# Closed-shell CCSD: a wrong projection and its repair

The attempt in Section 2 is **wrong**. It treats the kets $E_{ai}E_{bj}|\mathrm{HF}\rangle$ as orthonormal and misses the factor that belongs to $i=j$, $a=b$.

## 1. Conventions and model

The spatial orbitals are real and orthonormal. Indices $i,j,k,l$ label orbitals doubly occupied in the closed-shell determinant $|\mathrm{HF}\rangle$, $a,b,c,d$ label virtual orbitals, and $p,q,r,s$ label either kind. With $E^\sigma_{pq}=\hat a^\dagger_{p\sigma}\hat a_{q\sigma}$ and $E_{pq}=E^\alpha_{pq}+E^\beta_{pq}$, the electronic Hamiltonian is

$$H=\sum_{pq}h_{pq}E_{pq}+\tfrac12\sum_{pqrs}(pq|rs)\,(E_{pq}E_{rs}-\delta_{qr}E_{ps}),$$

where $p,q$ in $(pq|rs)$ belong to the first electron. The Fock matrix is $f_{pq}=h_{pq}+\sum_k[2(pq|kk)-(pk|kq)]$. Write $H=F+\Phi$ with $F=\sum f_{pq}E_{pq}$. Canonical Hartree–Fock orbitals have $f_{pq}=\varepsilon_p\delta_{pq}$, and we take all gaps $\Delta_{ij}^{ab}=\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j$ to be positive.

Coupled cluster with singles and doubles (CCSD) uses $T=T_1+T_2$,

$$T_1=\sum_{ai}t_i^aE_{ai},\qquad T_2=\tfrac12\sum_{aibj}t_{ij}^{ab}E_{ai}E_{bj},\qquad t_{ij}^{ab}=t_{ji}^{ba}. \tag{1}$$

The amplitudes make the singles and doubles components of $e^{-T}He^T|\mathrm{HF}\rangle$ vanish. The correlation energy is $E_{\rm c}=\langle\mathrm{HF}|He^T|\mathrm{HF}\rangle-E_{\rm HF}$.

Written out in spin, the ket $|ab,ij\rangle=E_{ai}E_{bj}|\mathrm{HF}\rangle$ is

$$|ab,ij\rangle=\left(E^\alpha_{ai}E^\beta_{bj}+E^\beta_{ai}E^\alpha_{bj}+E^\alpha_{ai}E^\alpha_{bj}+E^\beta_{ai}E^\beta_{bj}\right)|\mathrm{HF}\rangle. \tag{2}$$

By the Slater–Condon rules, each opposite-spin term couples to the reference through $(ia|jb)$ and each same-spin term through $(ia|jb)-(ib|ja)$. Hence

$$\langle\mathrm{HF}|H|ab,ij\rangle=2L_{iajb},\qquad L_{iajb}=2(ia|jb)-(ib|ja). \tag{3}$$

**The model.** H₂O in a minimal basis has ten electrons in seven orbitals, so 5 orbitals are occupied and 2 are virtual. We give this orbital space a model Hamiltonian with a diagonal Fock matrix. Three occupied orbitals, standing for the core and the lone pairs, have no two-electron integrals. Each of two equivalent O–H bonds has a bonding orbital $i$ and an antibonding orbital $a$ with

$$(ii|ii)=(aa|aa)=(ii|aa)=(ia|ia)=\kappa.$$

Integrals not related to these by index symmetry vanish. The assumed parameters are $\kappa=$ 5 eV and $\varepsilon_a-\varepsilon_i=$ 25 eV, so a double excitation out of the bonds has the gap $\Delta=$ 50 eV. All numerical energies below belong to this model.

## 2. The wrong attempt

Use canonical orbitals. Since $|ab,ij\rangle=|ba,ji\rangle$, list each distinct ket once, call it $|\mu\rangle$, and expand

$$T_2|\mathrm{HF}\rangle=\sum_\mu z_\mu|\mu\rangle. \tag{A1}$$

The relation $[F,E_{ai}]=(\varepsilon_a-\varepsilon_i)E_{ai}$ gives $e^{-T}Fe^T=F+[F,T]$. Projection on $\langle\mu|$ then yields

$$\sum_\nu\langle\mu|\nu\rangle\Delta_\nu z_\nu+\langle\mu|e^{-T}\Phi e^T|\mathrm{HF}\rangle=0. \tag{A2}$$

The attempt now argues that orthonormal orbitals make orthonormal kets, and writes

$$\Delta_\mu z_\mu+\langle\mu|e^{-T}\Phi e^T|\mathrm{HF}\rangle=0.\qquad\text{(wrong)} \tag{A3}$$

The first step of an iteration puts $T=0$ in the second term. The singles stay zero because $f_{ia}=0$. With $v_\mu=\langle\mu|H|\mathrm{HF}\rangle=2L_{iajb}$, the energy to second order in $\Phi$ comes out as

$$z_\mu=-\frac{v_\mu}{\Delta_\mu},\qquad E^{(2)}=-\sum_\mu\frac{v_\mu^2}{\Delta_\mu}.\qquad\text{(wrong)} \tag{A4}$$

> **Predict.** Which kets contribute in the model, and what does (A4) give?

Each bond contributes its ket $|aa,ii\rangle$, with $v_\mu=2\kappa$. The wrong answer is $-8\kappa^2/\Delta$, or -4.00 eV.

## 3. The symptom

Replace the two bonding orbitals by their normalized sum and difference, and do the same with the two antibonding orbitals. Call these the mixed orbitals.

> **Predict.** May the second-order energy change?

It may not. The rotation mixes degenerate orbitals within the occupied space and within the virtual space. It leaves $F$, $\Phi$ and $|\mathrm{HF}\rangle$ unchanged, and these determine the perturbation series.

In the mixed orbitals, $(ia|jb)=\kappa/2$ if an even number of its four orbitals are differences, and it is zero otherwise. Six kets now have $v_\mu=\kappa$: four with $i=j$, $a=b$, and two with $i\ne j$, $a\ne b$. Formula (A4) gives $-6\kappa^2/\Delta$, or -3.00 eV. **The energy has changed under a rotation that cannot change it.**

Diagonalization shows that both values are wrong. The model conserves the number of electrons in each bond and the parity of the occupation of each antibonding orbital. Within a bond, the reference therefore couples to the single determinant $|a^2\rangle=E^\alpha_{ai}E^\beta_{ai}|\mathrm{HF}\rangle$. Because $\varepsilon_i=h_{ii}+\kappa$ and $\varepsilon_a=h_{aa}+\kappa$, that determinant lies $2(h_{aa}-h_{ii})=\Delta$ above the reference. Measured from the reference energy, each bond has the Hamiltonian

$$\begin{pmatrix}0&\kappa\\\kappa&\Delta\end{pmatrix}.$$

Twice its lower eigenvalue is the full configuration interaction (FCI) correlation energy of the two bonds:

$$E_{\rm FCI}=\Delta-\sqrt{\Delta^2+4\kappa^2}=-\frac{2\kappa^2}{\Delta}+O(\kappa^4/\Delta^3). \tag{4}$$

The second-order energy is thus -1.00 eV.

## 4. The faulty line

> **Predict.** Use (2) to find the squared norm of $|aa,ii\rangle$. Then decide whether $|ab,ij\rangle$ and $|ab,ji\rangle$ are orthogonal for $i\ne j$, $a\ne b$.

For $i=j$, $a=b$, the same-spin terms vanish by the Pauli principle and the opposite-spin terms coincide. Thus $|aa,ii\rangle=2|a^2\rangle$, with squared norm 4. Call these the diagonal kets.

If one index pair coincides and the other does not, two different opposite-spin determinants survive and the squared norm is 2.

If neither pair coincides, (2) contains four orthonormal determinants. The partner $|ab,ji\rangle$ contains the same two same-spin determinants with reversed sign, since $E^\sigma_{aj}E^\sigma_{bi}=-E^\sigma_{ai}E^\sigma_{bj}$. The partners therefore overlap by $-2$.

Kets with different orbital occupations are orthogonal. The 55 distinct doubles of minimal-basis water fall into these classes:

| Class | Number of kets | Squared norm | Overlap with a distinct partner |
|---|---|---|---|
| $i=j$, $a=b$ | 10 | 4 | no partner |
| $i=j$, $a\ne b$ | 5 | 2 | no partner |
| $i\ne j$, $a=b$ | 20 | 2 | no partner |
| $i\ne j$, $a\ne b$ | 20 | 4 | −2 |

Lines (A1) and (A2) are correct. **The faulty line is (A3)**, which sets $\langle\mu|\nu\rangle=\delta_{\mu\nu}$ although none of these kets is normalized.

One formula covers the table. At fixed $a,b,c,d,k,l$, define

$$P_{ij}=\delta_{ac}\delta_{ik}\delta_{bd}\delta_{jl}+\delta_{ad}\delta_{il}\delta_{bc}\delta_{jk}.$$

Then

$$\langle ab,ij|cd,kl\rangle=4P_{ij}-2P_{ji}. \tag{5}$$

## 5. The mended derivation

### The biorthogonal bra

> **Predict.** Which combination $x\langle ab,ij|+y\langle ab,ji|$ has the overlap $P_{ij}$ with $|cd,kl\rangle$?

By (5) the overlap is $(4x-2y)P_{ij}+(4y-2x)P_{ji}$. The conditions $4x-2y=1$ and $4y-2x=0$ give

$$\langle\overline{ab,ij}|=\tfrac13\langle ab,ij|+\tfrac16\langle ab,ji|,\qquad \langle\overline{ab,ij}|cd,kl\rangle=P_{ij}. \tag{6}$$

The transformation is invertible, so projection on these bras imposes the same conditions as (A2).

> **Predict.** Does each new bra have unit overlap with its own ket?

It does not for the diagonal kets, where both terms of $P_{ij}$ equal 1. The overlap is $1+\delta_{ab}\delta_{ij}$. Putting the new bra into (A3) and keeping $\Delta_\mu z_\mu$ is a *half repair*, which is still wrong by this factor in the Fock term.

The convention (1) supplies the compensating factor. A diagonal ket occurs once in its sum and every other ket twice, so $z_\mu=t_{ij}^{ab}/(1+\delta_{ab}\delta_{ij})$. For every class,

$$\langle\overline{ab,ij}|T_2|\mathrm{HF}\rangle=\tfrac12\left(t_{ij}^{ab}+t_{ji}^{ba}\right)=t_{ij}^{ab}.$$

In canonical orbitals the mended line is therefore

$$\Delta_{ij}^{ab}\,t_{ij}^{ab}+\langle\overline{ab,ij}|e^{-T}\Phi e^T|\mathrm{HF}\rangle=0. \tag{7}$$

At $T=0$ its second term is $\tfrac23L_{iajb}+\tfrac13L_{jaib}=(ia|jb)$. The first step gives $t_{ij}^{ab}=-(ia|jb)/\Delta_{ij}^{ab}$.

### The energy

The remaining equations of this section hold for any closed-shell reference with real orthonormal orbitals. The Hamiltonian connects the reference to singles and doubles, and the doubles part of $e^T$ is $T_2+\tfrac12T_1^2$. With $\langle\mathrm{HF}|HE_{ai}|\mathrm{HF}\rangle=2f_{ia}$ and (3),

$$E_{\rm c}=2\sum_{ai}f_{ia}t_i^a+\sum_{aibj}\left[2(ia|jb)-(ib|ja)\right]\left(t_{ij}^{ab}+t_i^at_j^b\right). \tag{8}$$

Insert the first-step amplitudes of the model. The bond orbitals give two terms of $-\kappa^2/\Delta$, and the mixed orbitals give eight terms of $-\kappa^2/(4\Delta)$. Both sums equal $-2\kappa^2/\Delta$, in agreement with (4).

### The same-spin amplitudes

> **Predict.** Do the same-spin determinants need amplitudes of their own?

They do not. Insert (2) into (1) and collect equal determinants:

$$T_2=\sum_{aibj}t_{ij}^{ab}E^\alpha_{ai}E^\beta_{bj}+\sum_\sigma\sum_{a<b,\;i<j}\left(t_{ij}^{ab}-t_{ji}^{ab}\right)E^\sigma_{ai}E^\sigma_{bj}.$$

The opposite-spin amplitude is $t_{ij}^{ab}$, and the same-spin amplitude is $t_{ij}^{ab}-t_{ji}^{ab}$. Their sum is

$$u_{ij}^{ab}=2t_{ij}^{ab}-t_{ji}^{ab}.$$

### The singles and doubles equations

Define $\tilde H=e^{-T_1}He^{T_1}$. Let $\mathbf t$ be the orbital matrix with $t_i^a$ in row $a$, column $i$, and zeros elsewhere. Then $\tilde H$ has the form of $H$ with $\tilde{\mathbf h}=(1-\mathbf t)\,\mathbf h\,(1+\mathbf t)$ and with each index pair of $(pq|rs)$ transformed in the same way. Let $\tilde F_{pq}$ be the Fock matrix built from these integrals.

The bra biorthonormal to the singles $E_{ai}|\mathrm{HF}\rangle$ is $\tfrac12\langle\mathrm{HF}|E_{ia}$. Since $\tilde H$ lowers the excitation level by at most two, the singles residual is

$$\Omega_{ai}=\tfrac12\langle\mathrm{HF}|E_{ia}\tilde H(1+T_2)|\mathrm{HF}\rangle.$$

Its $\alpha$ and $\beta$ halves are equal, so it can be evaluated with one $\alpha$ determinant. Use capitals for spin orbitals ($I,M,N$ occupied, $A,C,D$ virtual) and $\tau$ for the antisymmetric determinant amplitudes. The transformation preserves $(pq|rs)=(rs|pq)$, and the Slater–Condon rules give

$$\Omega_{AI}=\tilde F_{AI}+\sum_{MC}\tau_{IM}^{AC}\tilde F_{MC}+\sum_{MCD}\tau_{MI}^{CD}\,\widetilde{(AD|MC)}-\sum_{MNC}\tau_{MN}^{AC}\,\widetilde{(MI|NC)}.$$

> **Predict.** What do the spin sums do to $\tau$?

In each sum, the pair $MC$ or $NC$ shares one spin, and the other indices are $\alpha$. The choice $\alpha$ for that pair gives the same-spin amplitude, and $\beta$ gives the opposite-spin amplitude. Each $\tau$ becomes $u$:

$$\Omega_{ai}=\tilde F_{ai}+\sum_{kc}u_{ik}^{ac}\tilde F_{kc}+\sum_{kcd}u_{ki}^{cd}\,\widetilde{(ad|kc)}-\sum_{klc}u_{kl}^{ac}\,\widetilde{(ki|lc)}=0. \tag{9}$$

For the doubles, the same limit on the excitation level ends the expansion at the double commutator:

$$\Omega_{aibj}=\langle\overline{ab,ij}|\,\tilde H+[\tilde H,T_2]+\tfrac12[[\tilde H,T_2],T_2]\,|\mathrm{HF}\rangle=0. \tag{10}$$

Equations (8), (9) and (10) define closed-shell CCSD in the biorthogonal basis.

## 6. The size of the error

> **Predict.** Does iterating (A3) to convergence remove the error?

Work in the bond orbitals. Zero singles satisfy (9) by the parity rule of Section 3, and the uncoupled bonds need no amplitudes that connect them. One amplitude $t=t_{ii}^{aa}=2z_\mu$ remains for each bond, and it is the coefficient of $|a^2\rangle$. The two-state matrix gives $\langle a^2|e^{-T}\Phi e^T|\mathrm{HF}\rangle=\kappa(1-t^2)$ and an energy $\kappa t$ per bond.

For a diagonal ket, the plain bra is $2\langle a^2|$ and the biorthogonal bra is $\langle a^2|$. All three treatments therefore take the form

$$\frac{\Delta}{\lambda}\,t+\kappa(1-t^2)=0,$$

with $\lambda=4$ for the attempt, $\lambda=2$ for the half repair and $\lambda=1$ for (7). The root that vanishes as $\kappa\to0$ gives, for the two bonds,

$$E_{\rm c}=2\kappa t=\frac{\Delta}{\lambda}-\sqrt{\frac{\Delta^2}{\lambda^2}+4\kappa^2}. \tag{11}$$

Iteration does not remove the error: the slip divides the gap by $\lambda$. For $\lambda=1$, (11) equals the FCI energy (4).

The first step of the half repair gives $-4\kappa^2/\Delta$ in the bond orbitals. In the mixed orbitals it doubles the diagonal kets' share, $-\kappa^2/\Delta$, and keeps the remaining $-\kappa^2/\Delta$. Its total is then $-3\kappa^2/\Delta$, so it too fails the rotation test.

| Treatment | First step, bond orbitals (eV) | First step, mixed orbitals (eV) | Converged, bond orbitals (eV) |
|---|---|---|---|
| Attempt (wrong) | -4.000 | -3.000 | -3.508 |
| Half repair (wrong) | -2.000 | -1.500 | -1.926 |
| Mended | -1.000 | -1.000 | -0.990 |

The converged attempt lies 2.52 eV too low and gives 3.54 times the model's correlation energy. Missing the diagonal factor by itself puts the energy 0.936 eV too low, a ratio of 1.94.

Dividing the converged energy (11) by the FCI energy (4) gives these ratios at any coupling, plotted here against $\kappa$ for the bond orbitals at fixed $\Delta=$ 50 eV, with the table's $\kappa=$ 5 eV marked. The mended ratio is 1 throughout, while the two wrong ratios stay above 1 and rise toward $\lambda=4$ and $\lambda=2$ as $\kappa\to0$. The relative error is thus largest where the correlation is weakest.

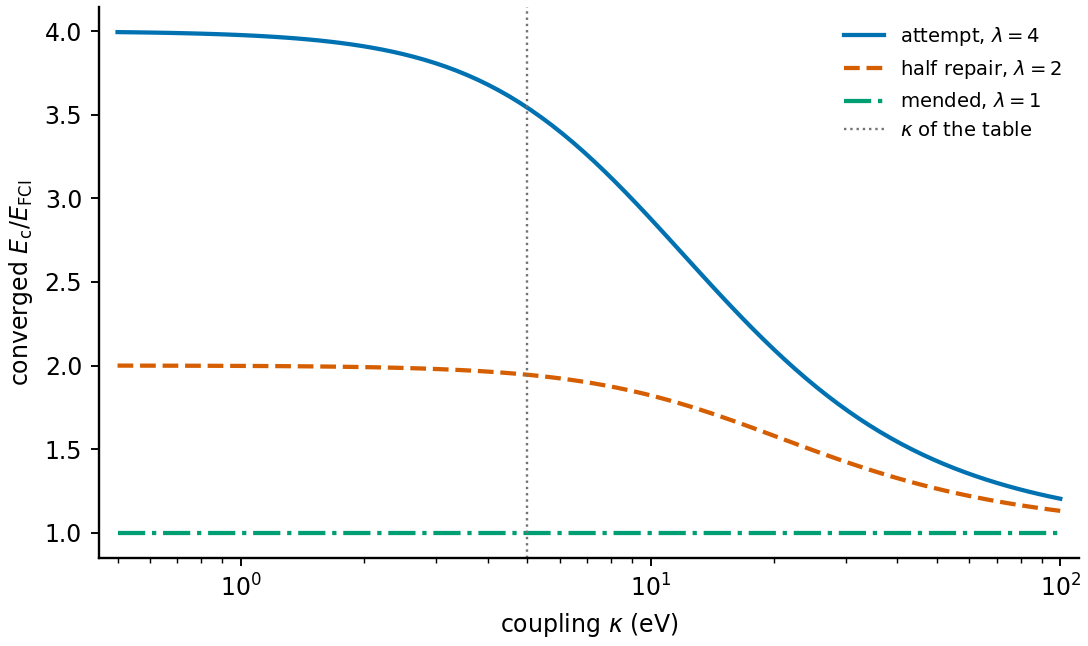

> **Predict.** Can the first-step error be bounded without the model's integrals?

It can. The overlap matrix consists of $1\times1$ blocks equal to 2 or 4 and of $2\times2$ blocks with eigenvalues $4\mp2$, that is, 2 and 6. The gap is constant within each block. Let $w_m$ be the component of the vector $v_\mu$ along a normalized eigenvector with eigenvalue $s_m$. The first step of (A2) gives $-\sum_m w_m^2/(s_m\Delta_m)$, whereas (A4) gives $-\sum_m w_m^2/\Delta_m$.

The ratio of the wrong to the correct value is thus a mean of the $s_m$ with non-negative weights. For any closed-shell reference in canonical orbitals with positive gaps and a nonzero second-order energy, whatever its integrals, the attempt gives between 2 and 6 times that energy.